\section*{Two-sided bounds on interlevel capacitance with floating fill}

\subsection*{Statement}

Two wide parallel plates a distance $h$ apart enclose a uniform dielectric and one periodic layer of floating metal tiles. The tiles have thickness $t<h$ and cover a fraction $f$ of the area. If $C$ is the capacitance between the plates with the tiles and $C_0$ the capacitance without them, then
\begin{equation}
1+\frac{f\,t}{h-t}\;\le\;\frac{C}{C_0}\;\le\;\frac{h}{h-t}.
\label{eq:main}
\end{equation}
Since $h/(h-t)=1+t/(h-t)$, the relative rise in capacitance obeys
\begin{equation}
f\,\frac{t}{h-t}\;\le\;\frac{C-C_0}{C_0}\;\le\;\frac{t}{h-t}.
\label{eq:rise}
\end{equation}
For $0<f<1$ both inequalities are strict. The bounds contain neither the pitch, nor the outline of the tiles in the plane, nor the height of the layer between the plates, nor the permittivity.

\subsection*{Geometry and conventions}

The $z$ axis is normal to the plates. The lower plate, at $z=0$, has potential $0$; the upper plate, at $z=h$, has potential $V>0$. The plates are taken wide enough for the field to be treated as periodic in the plane, and all charges, capacitances and integrals refer to one lateral period of area $A$.

The tiles are solid prisms with vertical side walls. They fill the heights $a\le z\le a+t$, with $a>0$ and $a+t<h$, above a set of total area $fA$. Each tile is an equipotential and carries no net charge. The dielectric region, denoted $\Omega$, has constant permittivity $\varepsilon$ and no free charge. The potential $\phi$ therefore satisfies
\begin{equation}
\nabla^2\phi=0\ \text{in }\Omega,\qquad
\phi=\phi_j\ \text{on tile }j,\qquad
\oint_{\text{tile }j}\partial_n\phi\,dS=0 ,
\label{eq:problem}
\end{equation}
where the constants $\phi_j$ are fixed by the neutrality conditions. The normal $n$ points out of $\Omega$. The charge on the upper plate and the two capacitances are
\begin{equation}
Q=\varepsilon\int_{z=h}\partial_z\phi\,dS,\qquad
C=\frac{Q}{V},\qquad C_0=\frac{\varepsilon A}{h}.
\label{eq:defs}
\end{equation}

One identity serves both derivations. By the divergence theorem,
\begin{equation}
\varepsilon\int_\Omega|\nabla\phi|^2\,d^3r
=\varepsilon\oint_{\partial\Omega}\phi\,\partial_n\phi\,dS
=VQ=CV^2=\frac{Q^2}{C}.
\label{eq:energy}
\end{equation}
The lateral faces of the period cancel in pairs, the lower plate has $\phi=0$, and each tile contributes $\phi_j$ times a vanishing net flux. The expression equals twice the stored energy.

\subsection*{Values for aluminium tiles in oxide}

Take Al tiles of thickness $t=500$ nm at a density of 50 percent, between plates 2.5 micrometres apart in SiO$_2$. The aluminium is treated as an equipotential and the oxide as a uniform dielectric. Equation \eqref{eq:main} gives
\begin{equation}
1.125\;<\;\frac{C}{C_0}\;<\;1.25.
\end{equation}
The fill thus raises the capacitance by more than 12.5 percent and by less than 25 percent, whatever the pitch and the height of the layer.

The bounds also turn a permitted rise $p$ into two thicknesses. Solving the two sides of \eqref{eq:rise} for $t$ gives
\begin{equation}
t_{\rm safe}=\frac{p\,h}{1+p},\qquad
t_{\rm fail}=\frac{p\,h}{f+p}.
\label{eq:design}
\end{equation}
A tile with $t\le t_{\rm safe}$ keeps the rise within $p$ at every density. A tile with $t>t_{\rm fail}$ exceeds $p$ at density $f$, however the layer is patterned. For $p=10$ percent and the plate distance and density above, $t_{\rm safe}=227$ nm and $t_{\rm fail}=417$ nm. The stated tiles are thicker than $t_{\rm fail}$, so changing their pitch or height at this density cannot bring the rise within the permitted value.

The relative rise $(C-C_0)/C_0$ lies between the two plotted bounds, drawn against the tile thickness $t$ for plates 2.5 micrometres apart and a density of 50 percent. The upper bound reaches the permitted 10 percent at $t_{\rm safe}$ and the lower bound reaches it at $t_{\rm fail}$. Between these two thicknesses the permitted value lies between the bounds, which therefore do not decide whether it is met.

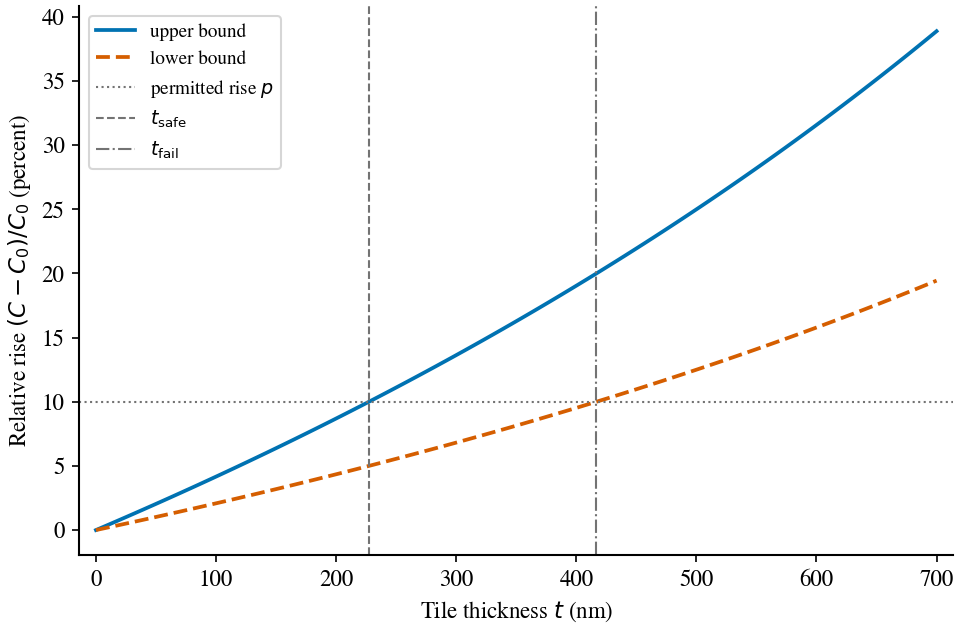

\subsection*{First derivation: comparison fields}

This route constructs a potential and a flux field that need not solve the electrostatic problem, and compares their energies with that of the solution.

\paragraph{Upper bound.}
Let $\psi$ be a continuous, piecewise smooth, laterally periodic potential that equals $0$ and $V$ on the plates and is constant on each tile. Put $w=\psi-\phi$. Then $w=0$ on the plates and $w$ has a constant value $w_j$ on tile $j$, so
\begin{equation}
\int_\Omega\nabla\phi\cdot\nabla w\,d^3r
=\sum_j w_j\oint_{\text{tile }j}\partial_n\phi\,dS=0 .
\end{equation}
Expanding $|\nabla\psi|^2=|\nabla\phi+\nabla w|^2$ and using \eqref{eq:energy},
\begin{equation}
\varepsilon\int_\Omega|\nabla\psi|^2\,d^3r
=CV^2+\varepsilon\int_\Omega|\nabla w|^2\,d^3r\;\ge\;CV^2 .
\label{eq:dirichlet}
\end{equation}
Choose a potential that depends on $z$ alone and is flat throughout the tile layer:
\begin{equation}
\psi(z)=\frac{V}{h-t}
\begin{cases}
z, & 0\le z\le a,\\
a, & a\le z\le a+t,\\
z-t, & a+t\le z\le h.
\end{cases}
\end{equation}
It is continuous, has the required plate values and is constant on every tile. Its slope is $V/(h-t)$ over a total height $h-t$ and zero elsewhere. Hence
\begin{equation}
CV^2\le\varepsilon A\,(h-t)\left(\frac{V}{h-t}\right)^2
=\frac{\varepsilon A V^2}{h-t}.
\end{equation}
Division by $C_0V^2=\varepsilon AV^2/h$ gives $C/C_0\le h/(h-t)$.

\paragraph{Lower bound.}
Let $\mathbf G$ be a laterally periodic vector field with $\nabla\cdot\mathbf G=0$ in $\Omega$, zero net flux through the surface of each tile, and total flux $Q$ through the upper plate in the $+z$ direction. The field $\varepsilon\nabla\phi$ has these properties. For the difference $\mathbf g=\mathbf G-\varepsilon\nabla\phi$,
\begin{equation}
\int_\Omega\nabla\phi\cdot\mathbf g\,d^3r
=\oint_{\partial\Omega}\phi\,\mathbf g\cdot\mathbf n\,dS
=V(Q-Q)+\sum_j\phi_j\cdot 0=0 .
\end{equation}
Expanding the square of $\mathbf G$ and using \eqref{eq:energy},
\begin{equation}
\frac1\varepsilon\int_\Omega|\mathbf G|^2\,d^3r
=\frac{Q^2}{C}+\frac1\varepsilon\int_\Omega|\mathbf g|^2\,d^3r
\;\ge\;\frac{Q^2}{C}.
\label{eq:thomson}
\end{equation}
Choose $\mathbf G$ vertical, with constant value $G_1$ in the dielectric above and below the tiles and constant value $G_2$ in the open columns. No flux crosses the vertical column walls, so the jump between $G_1$ and $G_2$ creates no charge. The flux entering a tile through one horizontal face equals the flux leaving through the other, so each tile stays neutral. The total flux is
\begin{equation}
Q=A\left[fG_1+(1-f)G_2\right].
\end{equation}
The smallest energy at fixed $Q$ follows from a Lagrange multiplier: $(h-t)G_1=hG_2=k$. With
\begin{equation}
S=\frac{f}{h-t}+\frac{1-f}{h},
\label{eq:S}
\end{equation}
this gives $Q=AkS$ and
\begin{equation}
\frac1\varepsilon\int_\Omega|\mathbf G|^2\,d^3r
=\frac A\varepsilon\left[f(h-t)G_1^2+(1-f)hG_2^2\right]
=\frac{Ak^2S}{\varepsilon}=\frac{Q^2}{\varepsilon AS}.
\end{equation}
Equation \eqref{eq:thomson} then yields $C\ge\varepsilon AS$, and therefore
\begin{equation}
\frac{C}{C_0}\ge hS=\frac{fh}{h-t}+1-f=1+\frac{ft}{h-t}.
\end{equation}
This completes the first derivation.

\subsection*{Second derivation: voltages and fluxes of the actual field}

This route introduces no comparison field. It estimates the energy of the solution from its voltage along vertical lines and from its flux through horizontal planes. Write $u=\partial_z\phi$, so that $|\nabla\phi|^2\ge u^2$.

\paragraph{Lower bound.}
Along a vertical line through an open column, $u$ integrates to $V$ over the length $h$. Along a line through a tile, the potential does not change inside the metal, so $u$ integrates to $V$ over the two dielectric segments, whose total length is $h-t$. The Cauchy--Schwarz inequality on each line gives
\begin{equation}
\int u^2\,dz\ge
\begin{cases}
V^2/h, & \text{open column},\\
V^2/(h-t), & \text{column with a tile}.
\end{cases}
\label{eq:lines}
\end{equation}
Integrate over the open area $(1-f)A$ and the tile area $fA$, and insert the result in \eqref{eq:energy}:
\begin{equation}
CV^2\ge\varepsilon\int_\Omega u^2\,d^3r
\ge\varepsilon AV^2\left[\frac{f}{h-t}+\frac{1-f}{h}\right].
\end{equation}
Division by $C_0V^2$ gives the left side of \eqref{eq:main}.

\paragraph{Upper bound.}
Consider a horizontal plane above or below the tile layer. Gauss's law between this plane and the upper plate, with every enclosed tile neutral, gives
\begin{equation}
\varepsilon\int_{z}u\,dS=Q .
\end{equation}
The Cauchy--Schwarz inequality on a plane of area $A$ then reads
\begin{equation}
\int_z u^2\,dS\ge\frac1A\left(\int_z u\,dS\right)^2
=\frac{Q^2}{\varepsilon^2A}.
\label{eq:planes}
\end{equation}
Such planes occupy a total height $h-t$. Dropping the nonnegative energy of the dielectric between the tiles,
\begin{equation}
\frac{Q^2}{C}=\varepsilon\int_\Omega|\nabla\phi|^2\,d^3r
\ge\frac{(h-t)Q^2}{\varepsilon A}.
\end{equation}
Hence $C\le\varepsilon A/(h-t)$, which is the right side of \eqref{eq:main}.

\paragraph{Strictness for $0<f<1$.}
Equality on the left would require $\nabla\phi$ to be vertical throughout $\Omega$, so that $\phi$ depended on $z$ alone. Equality in \eqref{eq:lines} would also require slope $V/h$ in open columns and $V/(h-t)$ in tile columns. These slopes differ at the same height below the tiles, a contradiction.

Equality on the right would require zero field in the dielectric between the tiles. A harmonic function that is constant in an open part of the connected region $\Omega$ is constant throughout $\Omega$, which contradicts the different plate potentials.

\subsection*{What each route assumes}

Both routes assume electrostatics, a linear, isotropic and uniform dielectric, equipotential neutral tiles, lateral periodicity and a solution of finite energy. Both upper bounds use the confinement of all metal to one layer of thickness $t$. Both lower bounds use the vertical side walls, through the metal length $t$ on each line that meets a tile.

The first route further assumes admissible comparison fields. The potential must be constant on each tile; the flux field must be free of divergence and leave each tile neutral. The cross terms vanish by the divergence theorem, because the tiles are neutral and the comparison fields match the plate potentials or the total flux; the remainders in \eqref{eq:dirichlet} and \eqref{eq:thomson} are squares.

The second route needs neither comparison fields nor a minimum principle. It assumes that the actual field has voltage $V$ along vertical lines and flux $Q$ through planes outside the tile layer, and it applies the Cauchy--Schwarz inequality to these two facts. The energy identity \eqref{eq:energy} is common to both routes. The roles are exchanged: a trial potential gives the upper bound in the first route, whereas the voltage of the actual field gives the lower bound in the second.